Decay of a stored 1 through a subthreshold access transistor

A storage capacitor holds a positive node voltage while the word line keeps its n-channel access transistor off and the bitline rests at 0 V. The node then discharges by subthreshold conduction. Starting from V(0) = V0 > 0, its voltage is

V(t) = vt ln[1 + (exp(V0/vt) − 1) exp(−Is t/(Cs vt))],  vt = kT/q.

Here k is the Boltzmann constant, T the absolute temperature, q > 0 the elementary charge, Cs the storage capacitance and Is the off-current defined in section 2. The derivation below first finds the current as a function of V, then balances the charge on the node, and then solves the resulting differential equation.

1. Premises and conventions

Voltages are measured from the bitline. The current I is positive when conventional current flows from the storage node through the transistor to the bitline.

P1. The potentials of the gate, body and bitline are constant, and so is the temperature.

P2. The channel is in weak inversion. Its electrostatic potential may vary with depth z below the gate oxide, but it does not vary along the channel and does not depend on V. The channel length L and width W are constant.

P3. Channel electrons are nondegenerate, so Boltzmann statistics apply. Their diffusion coefficient D is constant, and no electrons are generated or lost in the channel.

P4. At each end of the channel the electron quasi-Fermi energy equals the Fermi energy of the adjoining contact.

P5. The node voltage changes slowly enough for the channel to carry its steady current at each instant. Charge stored in the channel is left out of the node's balance.

P6. The capacitance Cs is constant, its other plate is held at a fixed potential VP, and the access transistor is the single leakage path.

2. Current through the off transistor

Let x run along the channel from the bitline end, x = 0, to the storage end, x = L. Let N(x) be the number of channel electrons per unit area, obtained by integrating the volume density over z.

For nondegenerate electrons the volume density is proportional to exp[(F − Ec)/(kT)], where F is the quasi-Fermi energy and Ec the conduction-band edge. By P2, Ec has the same depth profile at both ends. By P4, F is lower at the storage end by qV, because a positive voltage lowers the energy of an electron. Each volume density at x = L is therefore exp(−qV/(kT)) times the density at the same depth at x = 0. The factor does not depend on z, so it passes through the depth integral:

N(0) = N0,
N(L) = N0 exp(−V/vt).  (1)

There is no electric field along the channel, so electrons move along it by diffusion. Their flux per unit width, counted toward the storage node, is

J = −D dN/dx.  (2)

In the steady state, with no generation or loss, J is the same at each x. With D constant, dN/dx is then constant too, and N(x) is a straight line between the two values in (1):

N(x) = N0 − N0 [1 − exp(−V/vt)] x/L.  (3)

Inserting (3) into (2) gives

J = (D N0/L) [1 − exp(−V/vt)].  (4)

For V > 0 this is positive: electrons flow from the bitline to the node. Each carries charge −q, so the conventional current flows from the node to the bitline and has the magnitude qWJ. Hence

I = Is [1 − exp(−V/vt)],  Is = q W D N0/L.  (5)

The gate and body potentials enter through N0. They are fixed, so Is is a constant during the decay. It is the value that I approaches when V/vt becomes large, and this is the meaning of "off-current" on this page.

The bracket in (5) has a direct reading. The 1 stands for electrons supplied by the bitline end, and the exponential stands for those supplied by the storage end. At V = 0 the two supplies cancel and the current vanishes.

3. Charge balance on the node

The charge on the node's plate is Q = Cs (V − VP). Since Cs and VP are constant, dQ/dt = Cs dV/dt. The current I removes charge from the node, so dQ/dt = −I. With (5),

Cs dV/dt = −Is [1 − exp(−V/vt)].  (6)

The two constants Is and Cs combine with vt into one time:

τ = Cs vt/Is.  (7)

In terms of τ, equation (6) reads

dV/dt = −(vt/τ) [1 − exp(−V/vt)].  (8)

4. Solving the equation

Equation (8) is nonlinear in V, but a change of variable makes it linear. Define

y = exp(V/vt) − 1.  (9)

By the chain rule,

dy/dt = (1/vt) exp(V/vt) dV/dt.

Substituting dV/dt from (8) gives

dy/dt = −(1/τ) exp(V/vt) [1 − exp(−V/vt)]
      = −(1/τ) [exp(V/vt) − 1]
      = −y/τ.  (10)

The solution of (10) with initial value y(0) = exp(V0/vt) − 1 is

y(t) = [exp(V0/vt) − 1] exp(−t/τ).  (11)

Solving (9) for V gives V = vt ln(1 + y), and therefore

V(t) = vt ln[1 + (exp(V0/vt) − 1) exp(−t/τ)].  (12)

This is the stated result, because t/τ = Is t/(Cs vt). At t = 0 the argument of the logarithm is exp(V0/vt), so V(0) = V0. For V0 > 0 the variable y is positive and falls steadily toward zero. The node voltage does the same: it approaches the bitline voltage from above and does not cross it.

5. Time to reach a given level

Let V1 be a lower level, with 0 < V1 < V0, and let t1 be the time at which V = V1. Setting y(t1) = exp(V1/vt) − 1 in (11) and taking logarithms gives

t1 = τ ln[(exp(V0/vt) − 1)/(exp(V1/vt) − 1)].  (13)

Now write exp(V/vt) − 1 = exp(V/vt) [1 − exp(−V/vt)] in the numerator and the denominator. The logarithm splits into two parts, and τ/vt = Cs/Is turns the first part into a familiar form:

t1 = Cs (V0 − V1)/Is + τ ln[(1 − exp(−V0/vt))/(1 − exp(−V1/vt))].  (14)

The first term is the time that a constant current Is would need. The second is positive, since V0 > V1 makes the numerator larger than the denominator. It is the extra time caused by the electrons that the storage end supplies.

If V1 is the lowest level that can still be read as a 1, then t1 is the retention time of the cell for this leakage path. Equation (14) can be written as

t1 = A Cs/Is,
A = V0 − V1 + vt ln[(1 − exp(−V0/vt))/(1 − exp(−V1/vt))].  (15)

The voltage A depends on V0, V1 and T, but not on Cs or Is. At fixed V0, V1 and T, doubling Is thus halves the retention time.

Equation (15) also gives the mean over a set of cells that share Cs, V0, V1 and T but differ in Is. With angle brackets for the mean over the cells,

⟨t1⟩ = A Cs ⟨1/Is⟩.  (16)

The Cauchy–Schwarz inequality, applied to √Is and 1/√Is, gives ⟨Is⟩⟨1/Is⟩ ≥ 1. Hence

⟨t1⟩ ≥ A Cs/⟨Is⟩.  (17)

Equality holds when all the cells have the same Is. Inserting the mean off-current into (15) therefore gives a lower bound on the mean retention time.

6. The linear part of the decay

A constant current Is would produce the straight line

VL(t) = V0 − Is t/Cs.  (18)

To compare it with (12), multiply out the product inside the logarithm. Since V0/vt − t/τ = VL/vt,

V = vt ln[exp(VL/vt) + 1 − exp(−t/τ)].

Taking the factor exp(VL/vt) out of the logarithm leaves

V − VL = vt ln[1 + (1 − exp(−t/τ)) exp(−VL/vt)].  (19)

For t ≥ 0 the factor 1 − exp(−t/τ) lies between 0 and 1. Together with ln(1 + a) ≤ a for a ≥ 0, this gives

0 ≤ V − VL < vt exp(−VL/vt).  (20)

The node thus lies on or above the straight line. While VL is at least 3vt, the separation is less than 5.0 percent of vt.

The slope tells the same story. By (6), the rate of fall is Is/Cs times 1 − exp(−V/vt). At V = 3vt it is below Is/Cs by 5.0 percent, and at higher V the shortfall is smaller.

7. The turn and the exponential tail

The turn can be located by absorbing the initial value into a time t∗:

t∗ = τ ln[exp(V0/vt) − 1]
   = Cs V0/Is + τ ln[1 − exp(−V0/vt)].  (21)

Equation (12) then becomes

V(t) = vt ln[1 + exp(−(t − t∗)/τ)].  (22)

The initial voltage now enters through t∗ alone. At fixed T, Cs and Is, decays from different initial voltages are pieces of one curve, shifted in time.

At t = t∗ the voltage is vt ln 2. There exp(−V/vt) = 1/2, so the node falls at half the rate Is/Cs. This point is the middle of the turn in a precise sense. For any time s, equation (22) gives

V(t∗ − s) − V(t∗ + s) = vt ln[(1 + exp(s/τ))/(1 + exp(−s/τ))]
                      = vt s/τ
                      = Is s/Cs.  (23)

The second line follows because the numerator is exp(s/τ) times the denominator. The height above the straight asymptote at a time s before t∗ therefore equals the height above ground at a time s after it. That asymptote is the line Is (t∗ − t)/Cs.

After t∗, the quantity y = exp(−(t − t∗)/τ) is less than 1. For y > 0 the logarithm obeys y − y²/2 < ln(1 + y) < y, so

vt y (1 − y/2) < V < vt y.  (24)

As y falls, the two bounds close on the exponential vt exp(−(t − t∗)/τ), whose time constant is τ.

The voltage range of this tail follows from the relative rate of fall. With v = V/vt, equation (8) gives

−(1/V) dV/dt = g(v)/τ,  g(v) = [1 − exp(−v)]/v.  (25)

The function g(v) is the mean of exp(−s) over the interval from s = 0 to s = v. That integrand decreases from 1, so g(v) is less than 1 for v > 0 and decreases as v grows. A pure exponential with time constant τ would have g = 1. At V = vt/10 the relative rate is below 1/τ by 4.8 percent, and closer to ground the difference is smaller.

The two regimes are now delimited. Above 3vt the fall is linear to within the percentage stated in section 6. Below vt/10 it is exponential to within the percentage just given. The turn lies between these levels, within a few vt of ground.

8. Why a fixed resistor gives the wrong retention time

Near V = 0, expanding (5) to first order gives I = Is V/vt. This is the current of a resistor R0 = vt/Is, and R0 Cs = τ. If that resistor were used from the start, the voltage would be V0 exp(−t/τ), and the time to reach V1 would be

tR = τ ln(V0/V1).  (26)

By (25), d(ln V)/dt = −g(v)/τ, which is greater than −1/τ because g(v) < 1. The actual node therefore falls more slowly than the resistor model predicts, and t1 > tR. The physical cause is visible in (5): the transistor current saturates at Is, whereas the resistor current grows in proportion to V.

9. Numerical illustration

A cell stores 1.1 V on 10 fF, with Is = 1 fA at 85 °C and the bitline at 0 V. The lowest readable level is an assumed 0.6 V.

Thermal voltage: vt = kT/q = 30.9 mV.

Time constant of the tail: τ = Cs vt/Is = 0.309 s.

Slope of the linear part: Is/Cs = 100 mV/s.

Retention time from (14): t1 = 5 s. The second term of (14) contributes 1.11 ns of this, so the linear term sets the result.

Resistor estimate from (26): tR = 0.187 s. It is too short by a factor of 26.7.

Middle of the turn from (21): t∗ = 11 s, where V = vt ln 2 = 21.4 mV.

Equations (12) and (18) give the following voltages:

At 8 s: V = 300 mV, straight line VL = 300 mV.
At 10 s: V = 101 mV, straight line VL = 100 mV.
At 12 s: V = 1.19 mV, straight line VL = −100 mV.

The first two times lie on the linear part. At the third the straight line has passed below ground, while the node is still above it, in the exponential tail.

The plot below shows V from (12) and VL from (18) around the turn, with V0 = 1.1 V, Cs = 10 fF, Is = 1 fA and a temperature of 85 °C held fixed. The node follows the straight line at first, bends away from it near ground and passes vt ln 2 at t∗. It then levels off toward the bitline voltage, while the straight line continues below ground.

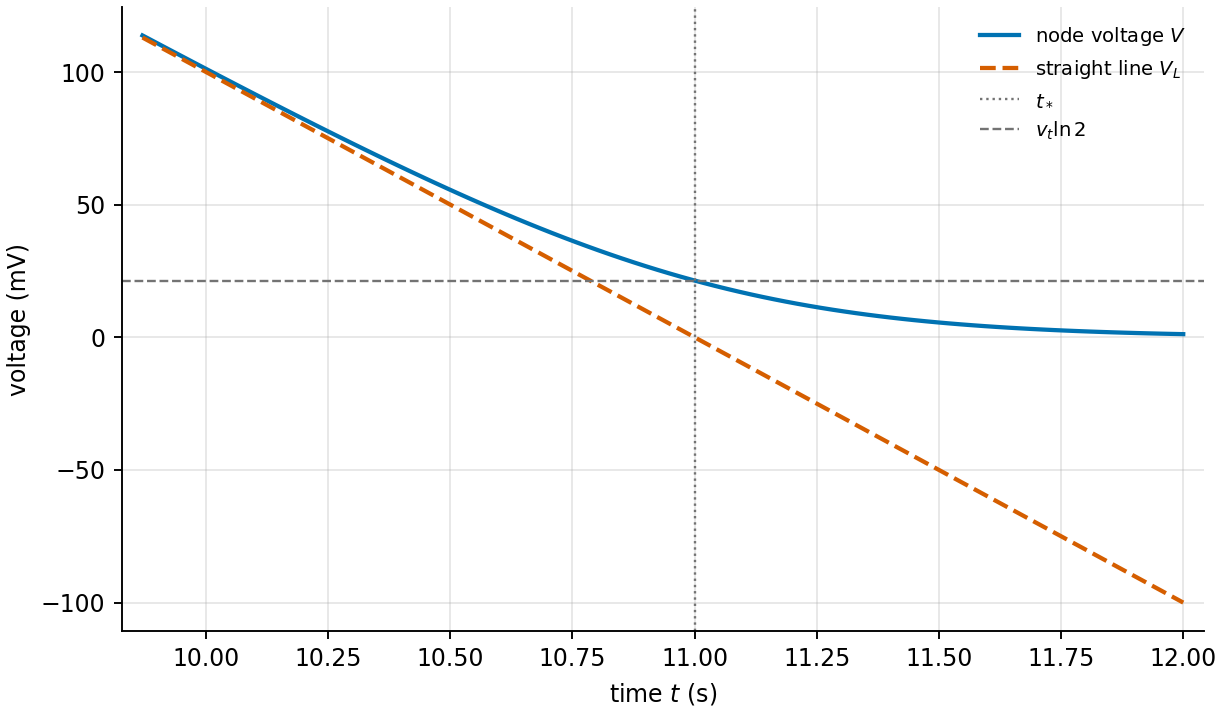

